# Appendix: Truncated Coulomb kernel for a model N₂ molecule in a periodic box

## Problem

An N₂ molecule lies along an edge of a cubic periodic cell of side $L$ = 15 Å and volume $\Omega=L^3$. The Brillouin zone is sampled at the Γ point, so the number of k-points is $N_k=1$. The molecule is represented by a model with one doubly occupied bonding orbital of probability density

$$
n(\mathbf r)=\tfrac12\left[n_0(|\mathbf r-\mathbf d/2|)+n_0(|\mathbf r+\mathbf d/2|)\right],\qquad n_0(r)=\frac{a^3}{8\pi}e^{-ar}.
$$

The bond length $d$ = 1.1 Å and the decay constant $a$ = 4 Å⁻¹ are assumed parameters, and the molecular energies below belong to this model. In the periodic cell the orbital is defined as $\sqrt{n_p}$, where $n_p(\mathbf r)=\sum_{\mathbf R}n(\mathbf r-\mathbf R)$ and $\mathbf R$ runs over the lattice vectors. It is normalised to one per cell.

The Fock exchange term of a hybrid functional, before multiplication by a mixing fraction, is to be evaluated with the kernel $v(r)=1/r$ for $r<R_c$ and $v(r)=0$ beyond.

(a) Find the Fourier transform of $v$ and its value at $q=0$.

(b) Choose $R_c$ so that the sphere has the volume $N_k\Omega$. Find $R_c$ and the contribution of zero wave vector to the exchange energy.

(c) Find the exchange energy of the isolated molecule and the error of the periodic calculation. Repeat for $R_c=L/2$.

(d) Find how the exchange energy beyond $R_c$ decreases in a model insulator with an exponentially bounded density matrix, and in a uniform electron gas with an assumed Fermi wave number $k_F$ = 1 Å⁻¹.

## Solution

### Conventions

Transforms are $\tilde v(\mathbf q)=\int v(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$, and $k_e=e^2/4\pi\varepsilon_0$ = 14.400 eV Å. All systems are spin-unpolarised, and $\gamma(\mathbf r,\mathbf r')$ is the density matrix of one spin. The two spins cancel the factor $1/2$ of the pair sum, so the exchange energy per cell is

$$
E_x=-k_e\int_\Omega d^3r\int d^3r'\,|\gamma(\mathbf r,\mathbf r')|^2\,v(|\mathbf r-\mathbf r'|),\tag{1}
$$

with $\mathbf r'$ running over all space.

### (a) The kernel

The angular integral of $e^{-i\mathbf q\cdot\mathbf r}$ is $4\pi\sin(qr)/qr$. Hence

$$
\tilde v(q)=\frac{4\pi}{q}\int_0^{R_c}\sin(qr)\,dr=\frac{4\pi}{q^2}\left[1-\cos(qR_c)\right].\tag{2}
$$

Expanding the cosine gives the finite limit $\tilde v(0)=2\pi R_c^2$, which equals the volume integral of $v$.

### (b) The radius and the zero-wave-vector term

On a uniform mesh of $N_k$ points, $|\gamma|^2$ is periodic in $\mathbf r'$ over a supercell of volume $N_k\Omega$. Giving the sphere this volume requires

$$
R_c=\left(\frac{3N_k\Omega}{4\pi}\right)^{1/3}.\tag{3}
$$

With $\Omega$ = 3375 Å³, the radius is $R_c$ = 9.305 Å and $\tilde v(0)$ = 544.0 Å². The ratio $R_c/L$ = 0.620 exceeds $1/2$, so the sphere extends through the faces of the cube.

For the model orbital, $|\gamma|^2=n_p(\mathbf r)n_p(\mathbf r')$. The Fourier coefficients of $n_p$ at the reciprocal lattice vectors $\mathbf G$ are $\tilde n(\mathbf G)/\Omega$, where

$$
\tilde n(\mathbf q)=f(q)\cos\frac{\mathbf q\cdot\mathbf d}{2},\qquad f(q)=\frac{a^3}{2q}\int_0^\infty re^{-ar}\sin(qr)\,dr=\frac{1}{(1+q^2/a^2)^2}.
$$

Equation (1) becomes

$$
E_{\rm box}=-\frac{k_e}{\Omega}\sum_{\mathbf G}f(G)^2\cos^2\!\left(\frac{\mathbf G\cdot\mathbf d}{2}\right)\tilde v(G).\tag{4}
$$

Since $f(0)=1$, the $\mathbf G=0$ term is $-2\pi k_eR_c^2/\Omega$. With the radius (3) and $N_k=1$ this equals $-3k_e/2R_c$ = −2.32 eV.

### (c) The error of the periodic calculation

Write $\cos^2(\mathbf G\cdot\mathbf d/2)=\tfrac12+\tfrac14e^{i\mathbf G\cdot\mathbf d}+\tfrac14e^{-i\mathbf G\cdot\mathbf d}$ and apply Poisson summation to Eq. (4). The two exponentials contribute equally because the lattice has inversion symmetry, so

$$
E_{\rm box}=-\frac{k_e}{2}\sum_{\mathbf R}\left[W(|\mathbf R|)+W(|\mathbf R+\mathbf d|)\right].\tag{5}
$$

Here $W(D)$, an inverse length, is the truncated interaction of two clouds $n_0$ whose centres are a distance $D$ apart:

$$
W(D)=\int\frac{d^3q}{(2\pi)^3}f^2\,\tilde v\,e^{i\mathbf q\cdot\mathbf D}=\frac{2}{\pi D}\int_0^\infty f^2\left[1-\cos(qR_c)\right]\frac{\sin(qD)}{q}\,dq.
$$

The basic integral follows from the residue theorem. The pole at $q=0$ gives a constant and the fourth-order pole at $q=ia$ gives a decaying term:

$$
U(t)=\frac2\pi\int_0^\infty f^2\,\frac{\sin(qt)}{q}\,dq=\operatorname{sgn}(t)\left[1-h(a|t|)\right],
$$

$$
h(x)=e^{-x}\left(1+\frac{11x}{16}+\frac{3x^2}{16}+\frac{x^3}{48}\right).
$$

Without truncation the interaction is $J(D)=U(D)/D$, with $J(0)=5a/16$. With truncation, turning the product of sine and cosine into a sum gives

$$
W(D)=\frac{U(D)-\tfrac12U(D+R_c)-\tfrac12U(D-R_c)}{D}.
$$

The sign of $D-R_c$ separates two cases. For $D<R_c$,

$$
W(D)=J(D)-T(D),\qquad T(D)=\frac{h(a(R_c-D))-h(a(R_c+D))}{2D},\tag{6}
$$

with $T(0)=-a\,h'(aR_c)$. For $D>R_c$,

$$
W(D)=\frac{h(a(D-R_c))-2h(aD)+h(a(D+R_c))}{2D}.\tag{7}
$$

Both radii of the problem satisfy $d<R_c<L-d$. Equation (6) therefore applies to the $\mathbf R=0$ terms of Eq. (5), and Eq. (7) to all the others.

The isolated molecule has the $\mathbf R=0$ terms with $J$ in place of $W$. With $J(0)$ = 1.250 Å⁻¹ and $J(d)$ = 0.8038 Å⁻¹, its exchange energy is

$E_{\rm iso}=-\tfrac12k_e[J(0)+J(d)]$ = −14.79 eV.

Subtracting this from Eq. (5) gives the error,

$$
E_{\rm box}-E_{\rm iso}=\Delta_{\rm tail}-\Delta_{\rm img},\tag{8}
$$

$$
\Delta_{\rm tail}=\frac{k_e}{2}\left[T(0)+T(d)\right],\qquad
\Delta_{\rm img}=\frac{k_e}{2}\sum_{\mathbf R\ne0}\left[W(|\mathbf R|)+W(|\mathbf R+\mathbf d|)\right].
$$

The tail term is the exchange lost because the squared density matrix of the molecule extends beyond $R_c$. The image term is the exchange gained because its periodic copies extend inside $R_c$. Both are positive, since each is an integral of positive densities with a non-negative kernel.

The six nearest images contribute

$$
\frac{k_e}{2}\left[6W(L)+W(L-d)+W(L+d)+4W\!\left(\sqrt{L^2+d^2}\right)\right]
$$

to $\Delta_{\rm img}$. At the radius (3) this is 6.62 × 10⁻⁷ eV, and the next twelve images add 8.4 × 10⁻¹⁷ eV. The table includes these eighteen images.

| Quantity | Equal-volume radius | $R_c=L/2$ |
|---|---|---|
| $R_c$ (Å) | 9.31 | 7.50 |
| $R_c-d$ (Å) | 8.21 | 6.40 |
| $L-d-R_c$ (Å) | 4.59 | 6.40 |
| $\Delta_{\rm tail}$ (eV) | 2.00 × 10⁻¹¹ | 1.41 × 10⁻⁸ |
| $\Delta_{\rm img}$ (eV) | 6.62 × 10⁻⁷ | 1.13 × 10⁻⁹ |
| $E_{\rm box}-E_{\rm iso}$ (eV) | −6.62 × 10⁻⁷ | 1.30 × 10⁻⁸ |

By Eqs. (6) and (7), the slowest exponential is $e^{-a(R_c-d)}$ in the tail term and $e^{-a(L-d-R_c)}$ in the image term. At a fixed ratio $R_c/L$, both errors thus decrease exponentially with the box size. The equal-volume radius exceeds $L/2$, so the image term has the smaller exponent, and it dominates the error in this box. The two exponents coincide at $R_c=L/2$, where the magnitude of the error is smaller by a factor of 51.

How does the error depend on the cutoff radius in a given box? The plot shows the two terms of Eq. (8) and the magnitude of their difference against $R_c$, for $L$ = 15 Å, $d$ = 1.1 Å and $a$ = 4 Å⁻¹. The tail term falls and the image term rises almost exponentially, so the error changes sign where they cross, a little above $L/2$ and below the equal-volume radius of 9.31 Å.

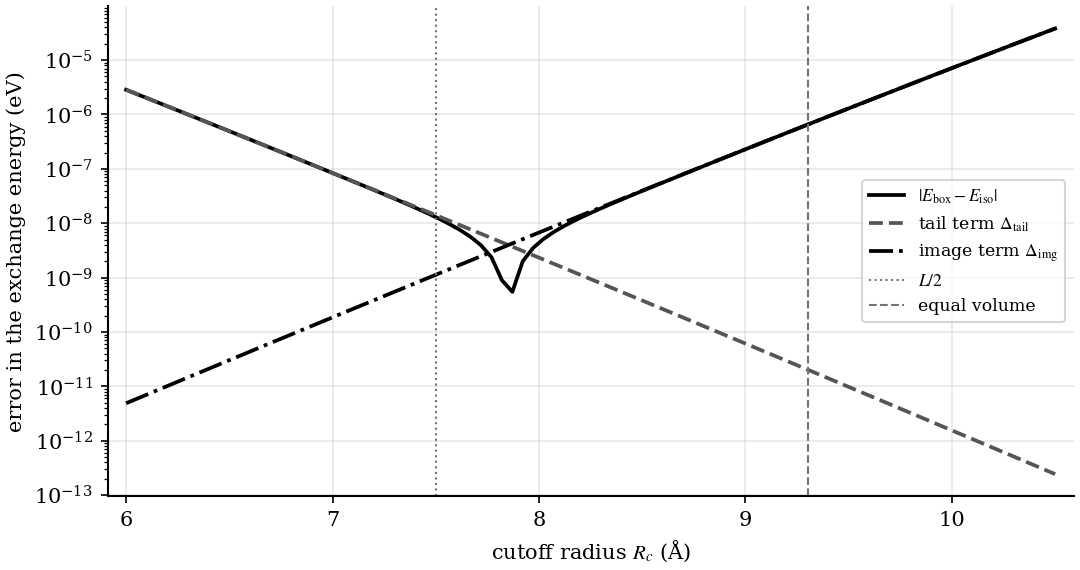

### (d) The tail in extended systems

Let $\gamma$ now be the density matrix of the infinite system, which has no supercell images, and put $\mathbf s=\mathbf r'-\mathbf r$. By Eq. (1), truncation raises the exchange energy per volume by

$$
\delta=\frac{k_e}{\Omega}\int_\Omega d^3r\int_{s>R_c}d^3s\,\frac{|\gamma(\mathbf r,\mathbf r+\mathbf s)|^2}{s}.\tag{9}
$$

For the model insulator, take $|\gamma|\le Ce^{-\kappa s}$ with positive constants $C$ and $\kappa$. Then

$$
\delta\le4\pi k_eC^2\int_{R_c}^\infty se^{-2\kappa s}\,ds=\frac{\pi k_eC^2}{\kappa^2}(1+2\kappa R_c)\,e^{-2\kappa R_c}.
$$

With the radius (3) at fixed $\Omega$, this bound decreases exponentially in $N_k^{1/3}$.

For the electron gas at zero temperature, integrating plane waves over the Fermi sphere gives $\gamma=k_F^3\,j_1(x)/(2\pi^2x)$, where $x=k_Fs$. The spherical Bessel functions $j_0=\sin x/x$ and $j_1=\sin x/x^2-\cos x/x$ obey $(j_0^2+j_1^2)'=-4j_1^2/x$. With $X=k_FR_c$, Eq. (9) becomes

$$
\delta=\frac{k_ek_F^4}{\pi^3}\int_X^\infty\frac{j_1^2(x)}{x}\,dx=\frac{k_ek_F^4}{4\pi^3}\left[j_0^2(X)+j_1^2(X)\right].
$$

The limit $X\to0$ gives the magnitude of the whole exchange energy per volume, $k_ek_F^4/4\pi^3$. The fraction lost is therefore

$$
j_0^2(X)+j_1^2(X)=\frac1{X^2}-\frac{\sin2X}{X^3}+\frac{\sin^2X}{X^4}.
$$

For large $X$ it decreases algebraically, as $(k_FR_c)^{-2}\propto N_k^{-2/3}$. At $R_c$ = 9.305 Å the electron gas loses 1.18 % of its exchange energy, whereas the tail of the model molecule is a fraction $\Delta_{\rm tail}/|E_{\rm iso}|$ = 1.4 × 10⁻¹² of its exchange energy.